# The Liouville–Lanczos chain in the batch representation

## Setting

Put $\hbar=1$, so that frequencies are energies. A *batch* lists the first-order changes of all occupied orbitals. Let $q$ and $p$ be the half-sum and half-difference of the resonant and antiresonant batches. The response $\chi$ to a real perturbation $d$ at complex frequency $z$ is defined by

$$(z-L)\begin{pmatrix}q\\p\end{pmatrix}=\begin{pmatrix}0\\d\end{pmatrix},\qquad L=\begin{pmatrix}0&D\\A&0\end{pmatrix},\qquad \chi(z)=d^{T}q,$$

with $A=D+K$. Here $D$ holds the independent-particle transition energies, and $K$ is the frequency-independent Hartree and exchange-correlation coupling. Assume that $D$ and $A$ are real, symmetric, bounded and positive definite, and use the inner product

$$\langle(q,p),(q',p')\rangle=q^{T}Aq'+p^{T}Dp'.$$

The isometry $(q,p)\mapsto(A^{1/2}q,D^{1/2}p)$ turns $L$ into a symmetric matrix whose off-diagonal blocks are $A^{1/2}D^{1/2}$ and its transpose. Hence $L$ is bounded and self-adjoint, and has no zero eigenvalue.

Start from $v_0=(0,d)/\sqrt f$, with $f=d^{T}Dd$. The Lanczos recursion builds orthonormal vectors by

$$Lv_n=\beta_{n+1}v_{n+1}+\alpha_nv_n+\beta_nv_{n-1},\qquad \beta_0=0.$$

For an extended system we assume that the chain does not end, so $\beta_n>0$ for $n\ge1$. The first row of the response equation, $zq=Dp$, gives

$$g(z)\equiv\langle v_0,(z-L)^{-1}v_0\rangle=\frac{z\,\chi(z)}{f}=\int\frac{\rho(\omega)\,d\omega}{z-\omega}.\tag{1}$$

This defines the normalised oscillator-strength distribution $\rho$. Call its support, with isolated lines removed, the *continuum*. On $\omega\ge0$ the lower edge of the continuum is the gap $\Delta$, and the upper edge is the cutoff $\Omega$.

## Route 1: from the chain to the spectrum

### Step 1. The diagonal

> **Predict.** The vector $v_0$ is a pure $p$ batch. What kind of vector is $Lv_0$, and what is $\alpha_0$?

We have $L(0,p)=(Dp,0)$ and $L(q,0)=(0,Aq)$, and the two kinds are orthogonal. Suppose $v_n$ is of one kind and $v_{n-1}$ of the other. Then $\alpha_n=\langle v_n,Lv_n\rangle=0$, and $v_{n+1}\propto Lv_n-\beta_nv_{n-1}$ is of the same kind as $v_{n-1}$. By induction **the diagonal vanishes, even sites carry $p$ batches, and odd sites carry $q$ batches**.

Let $g_n$ be the first diagonal resolvent element of the chain with sites $0,\dots,n-1$ deleted. Eliminating the sites beyond $n$ gives the continued fraction

$$g_n(z)=\frac1{z-\beta_{n+1}^2\,g_{n+1}(z)},\qquad g=g_0.\tag{2}$$

### Step 2. The bands

Assume that $\beta_{2k+1}\to a$ and $\beta_{2k}\to b$, both positive.

> **Predict.** How many bands has a chain with alternating bonds $a$ and $b$, and where are their edges?

On the two-sided alternating chain, insert the Bloch wave $\psi_{2k}=ue^{ik\theta}$, $\psi_{2k+1}=u'e^{ik\theta}$:

$$\omega u=(a+be^{-i\theta})u',\qquad \omega u'=(a+be^{i\theta})u.$$

A nonzero solution requires $\omega^2=a^2+b^2+2ab\cos\theta$, so there are two bands,

$$|a-b|\le|\omega|\le a+b.$$

Cutting one $b$ bond is a finite-rank change that leaves two copies of the half-chain $a,b,a,\dots$. The Lanczos chain differs from this half-chain by bonds that tend to zero, which form a compact operator. By Weyl's theorem, compact changes of a self-adjoint operator preserve its essential spectrum, here the continuum. Therefore $a+b=\Omega$ and $|a-b|=\Delta$.

### Step 3. The larger limit

> **Predict.** Exchanging $a$ and $b$ leaves the bands unchanged. What decides their order?

Solve the chain equations at $\omega=0$. The odd amplitudes vanish, and

$$\psi_{2k+2}=-\frac{\beta_{2k+1}}{\beta_{2k+2}}\,\psi_{2k}.$$

If $a<b$, the ratio test makes this solution normalisable, and $\sum_n\psi_nv_n$ is a null vector of $L$. Since $L$ has none, $a\ge b$, and

$$\boxed{\frac{a+b}{2}=\frac\Omega2,\qquad a-b=\Delta.}\tag{3}$$

The mean is half the cutoff. The difference is the gap, which is half the distance between the positive and negative bands.

### Step 4. The terminator

> **Predict.** What happens to the alternating half-chain when its first two sites are deleted?

It reproduces itself. By (2), its resolvent element $t$ obeys

$$t=\frac1{z-a^2/(z-b^2t)},\qquad\text{or}\qquad b^2z\,t^2-(z^2-a^2+b^2)\,t+z=0.$$

The discriminant factorises as $[z^2-(a-b)^2][z^2-(a+b)^2]$. The root that behaves as $1/z$ at infinity is

$$\boxed{t(z)=\frac{z^2-a^2+b^2-S(z)}{2b^2z},\qquad S(z)=\sqrt{(z^2-\Delta^2)(z^2-\Omega^2)},}\tag{4}$$

where $S$ is cut along the bands and $S\sim z^2$ at infinity.

The tails that start at even sites converge in norm to the alternating half-chain, so $g_{2m}(z)\to t(z)$ for non-real $z$. To terminate (2) at site $N$, replace $g_N$ by $t$ for even $N$, and by $t$ with $a$ and $b$ exchanged for odd $N$.

## Route 2: from the spectrum to the chain

This route uses orthogonal polynomials and does not assume that the $\beta_n$ have limits.

### Step 1. Parity

Odd powers of $L$ are block off-diagonal, so the odd moments $\langle v_0,L^{2k+1}v_0\rangle$ vanish and $\rho$ is even. The Lanczos recursion is Gram–Schmidt orthogonalisation of the vectors $L^nv_0$. Thus $v_n\propto\Pi_n(L)v_0$, where the $\Pi_n$ are the monic orthogonal polynomials of $\rho$.

> **Predict.** What does an even weight imply for these polynomials?

They have definite parity:

$$\Pi_{2k}=P_k(\omega^2),\qquad \Pi_{2k+1}=\omega R_k(\omega^2).$$

Hence $\alpha_n\propto\int\omega\,\Pi_n^2\,\rho\,d\omega=0$. An even polynomial in $L$ is block diagonal and keeps $v_0$ a $p$ batch, while an odd one turns it into a $q$ batch. The recurrence is

$$\omega\Pi_n=\Pi_{n+1}+\beta_n^2\Pi_{n-1},$$

and projecting it on $\Pi_{n-1}$ gives $\beta_n^2=\|\Pi_n\|^2/\|\Pi_{n-1}\|^2$.

Put $x=\omega^2$ and $w(x)\,dx=2\rho(\omega)\,d\omega$ for $\omega>0$. The $P_k$ are then orthogonal for the weight $w$, and the $R_k$ for the weight $xw$. Writing $h_k[w]$ for the squared norm of the monic orthogonal polynomial of degree $k$,

$$\beta_{2k+1}^2=\frac{h_k[xw]}{h_k[w]},\qquad \beta_{2k+2}^2=\frac{h_{k+1}[w]}{h_k[xw]}.\tag{5}$$

### Step 2. The norms at large degree

Assume that $w$ is an integrable density confined to $[\Delta^2,\Omega^2]$. Parametrise this interval by

$$x=c+2C\cos\theta,\qquad c=\frac{\Omega^2+\Delta^2}{2},\qquad C=\frac{\Omega^2-\Delta^2}{4},$$

and let a bar denote the average over $0\le\theta\le\pi$. Assume also that $\overline{\ln w}$ is finite. Under these conditions Szegő's theorem states that

$$h_k[w]\sim2\pi\,C^{2k+1}\exp\overline{\ln w}\qquad(k\to\infty).$$

> **Predict.** Apply the theorem to $w$ and to $xw$. How much of the shape of $w$ survives in (5)?

The shape cancels, leaving

$$\beta_{2k+1}^2\to\exp\overline{\ln x},\qquad \beta_{2k+1}\beta_{2k+2}\to C.$$

With $r=(\Omega+\Delta)/2$ and $s=(\Omega-\Delta)/2$ we have $c=r^2+s^2$ and $C=rs$. Therefore $x=|r+se^{i\theta}|^2$, and

$$\ln x=2\ln r-2\sum_{m\ge1}\frac{(-s/r)^m}{m}\cos m\theta.$$

The series converges in the mean for $s\le r$, which includes $\Delta=0$. Each cosine averages to zero, so $\overline{\ln x}=2\ln r$. This is finite, so $xw$ also meets Szegő's condition. The odd coefficients tend to $a=r$ and the even ones to $b=C/r=s$, which is (3), with the order of the limits included.

### Step 3. The terminator as an integral

We need a weight whose coefficients equal $a,b,a,\dots$ from the start.

> **Predict.** The semicircle weight has constant recurrence coefficients. Should it be assigned to $w$ or to $xw$?

Assign it to $xw$:

$$w_*(x)=\frac{W(x)}{2\pi b^2x},\qquad W(x)=\sqrt{(x-\Delta^2)(\Omega^2-x)}.$$

The Stieltjes transform of the semicircle is

$$\int_{\Delta^2}^{\Omega^2}\frac{W(x)\,dx}{z^2-x}=\pi\,[z^2-c-S(z)].\tag{6}$$

At $z=0$, where $S=-\Omega\Delta$, it gives $\int W\,dx/x=\pi(c-\Omega\Delta)=2\pi b^2$, so $w_*$ is normalised. At large $z$ it gives $\int W\,dx=2\pi C^2$, so $\beta_1^2=\int xw_*\,dx=a^2$.

The $R_k$ are now scaled Chebyshev polynomials of the second kind, with $xR_k=R_{k+1}+cR_k+C^2R_{k-1}$. Apply the recurrence for $\Pi_n$ twice at odd $n$ and compare coefficients:

$$\beta_{2k+1}^2+\beta_{2k+2}^2=a^2+b^2,\qquad \beta_{2k+2}\,\beta_{2k+3}=ab.$$

Starting from $\beta_1=a$, these relations give $b,a,b,\dots$ in turn. The terminator is therefore the integral (1) for this weight. Partial fractions and (6) yield

$$t(z)=z\int\frac{w_*\,dx}{z^2-x}=\frac1{2\pi b^2z}\int W\left(\frac1x+\frac1{z^2-x}\right)dx=\frac{2b^2+z^2-c-S}{2b^2z}.$$

Since $c=a^2+b^2$, this is (4).

## What each route assumes

**Both routes** use bounded, symmetric, positive definite $D$ and $D+K$, a frequency-independent $K$, a start vector of one batch kind, and an unending chain. The zero diagonal and the alternation of batches need no premise about the shape of the spectrum.

**Route 1** assumes that two positive limits exist and deduces a single band on $\omega\ge0$. A continuum with a further gap at positive frequency therefore cannot have such limits. Isolated lines are allowed and do not enter (3): if a bound exciton lies below the continuum, $a-b$ still measures the continuum edge.

**Route 2** assumes a single band on $\omega\ge0$, no isolated lines, and finite $\overline{\ln w}$. From these premises it proves that the limits exist. Within them, $K$ affects the limits through the two edges alone.

## The gapless limit: a model metal

As a stand-in for aluminium, take a model metal with $\Delta=0$ and an assumed cutoff $\Omega$ of 100 eV. Assume also a loss $-\operatorname{Im}\chi$ proportional to $\omega$ up to the cutoff. The numbers below belong to this model.

> **Predict.** What becomes of the two limits? Do neighbouring coefficients agree at finite $n$?

By (3), both limits equal $\Omega/2$, or 50 eV. The bands touch, and (4) reduces to

$$t(z)=\frac{2}{\Omega^2}\left(z-\sqrt{z^2-\Omega^2}\right),$$

with the square root behaving as $z$ at infinity.

By (1), the assumed loss means $\rho=3\omega^2/(2\Omega^3)$, so $w\propto x^{1/2}$, which meets Szegő's condition. For the weight $x^\sigma$ on $[0,1]$, the monic Jacobi polynomials have

$$h_k=\frac1{2k+\sigma+1}\left[\frac{k!\,\Gamma(k+\sigma+1)}{\Gamma(2k+\sigma+1)}\right]^2.$$

Inserting $\sigma=1/2$ and $\sigma=3/2$ in (5) and restoring the scale gives

$$\beta_n=\Omega\,\frac{n+1-(-1)^n}{\sqrt{4(n+1)^2-1}}.$$

| Odd $n$ | $\beta_n$ (eV) | $\beta_{n+1}$ (eV) | Mean (eV) | Difference (eV) |
|---|---|---|---|---|
| 9 | 55.07 | 45.50 | 50.29 | 9.57 |
| 99 | 50.50 | 49.51 | 50.00 | 1.00 |
| 999 | 50.05 | 49.95 | 50.00 | 0.10 |

For large odd $n$ the formula gives $\beta_n-\beta_{n+1}\sim\Omega/n$. Taking the pair that starts at step 99 for $a$ and $b$ would thus build a gap of 1.00 eV into the terminator of a gapless model. The gap in (3) is the limit of the difference, and here that limit is zero.

The plot below shows $\beta_n$, $\beta_{n+1}$ and their mean for the model metal with $\Omega$ = 100 eV, drawn as smooth curves through the values at odd $n$. The odd coefficients approach $\Omega/2$ from above and the even ones from below. Their mean settles at 50 eV early, while their difference, which mimics a gap, closes only as $\Omega/n$.

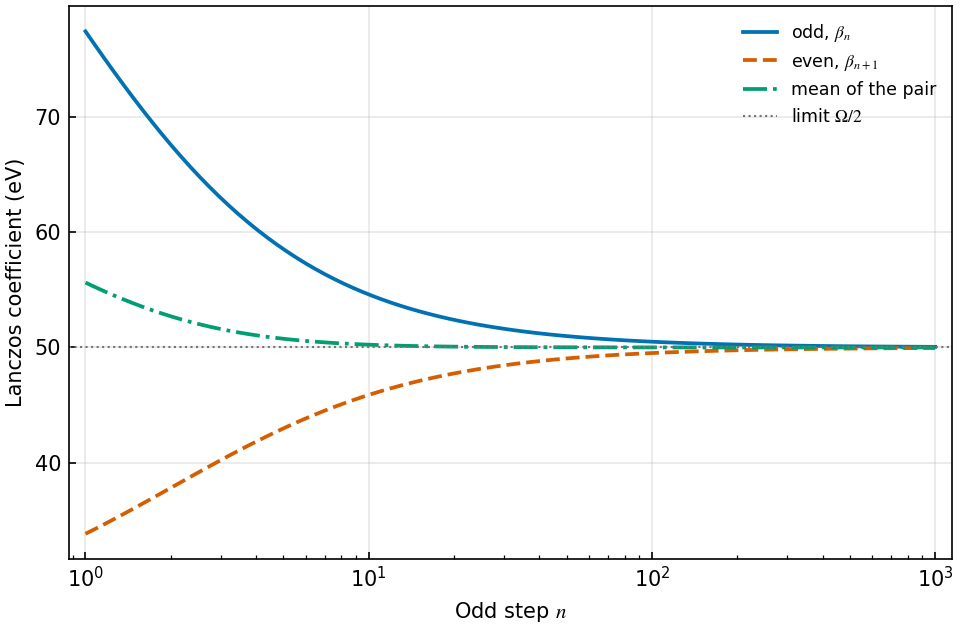

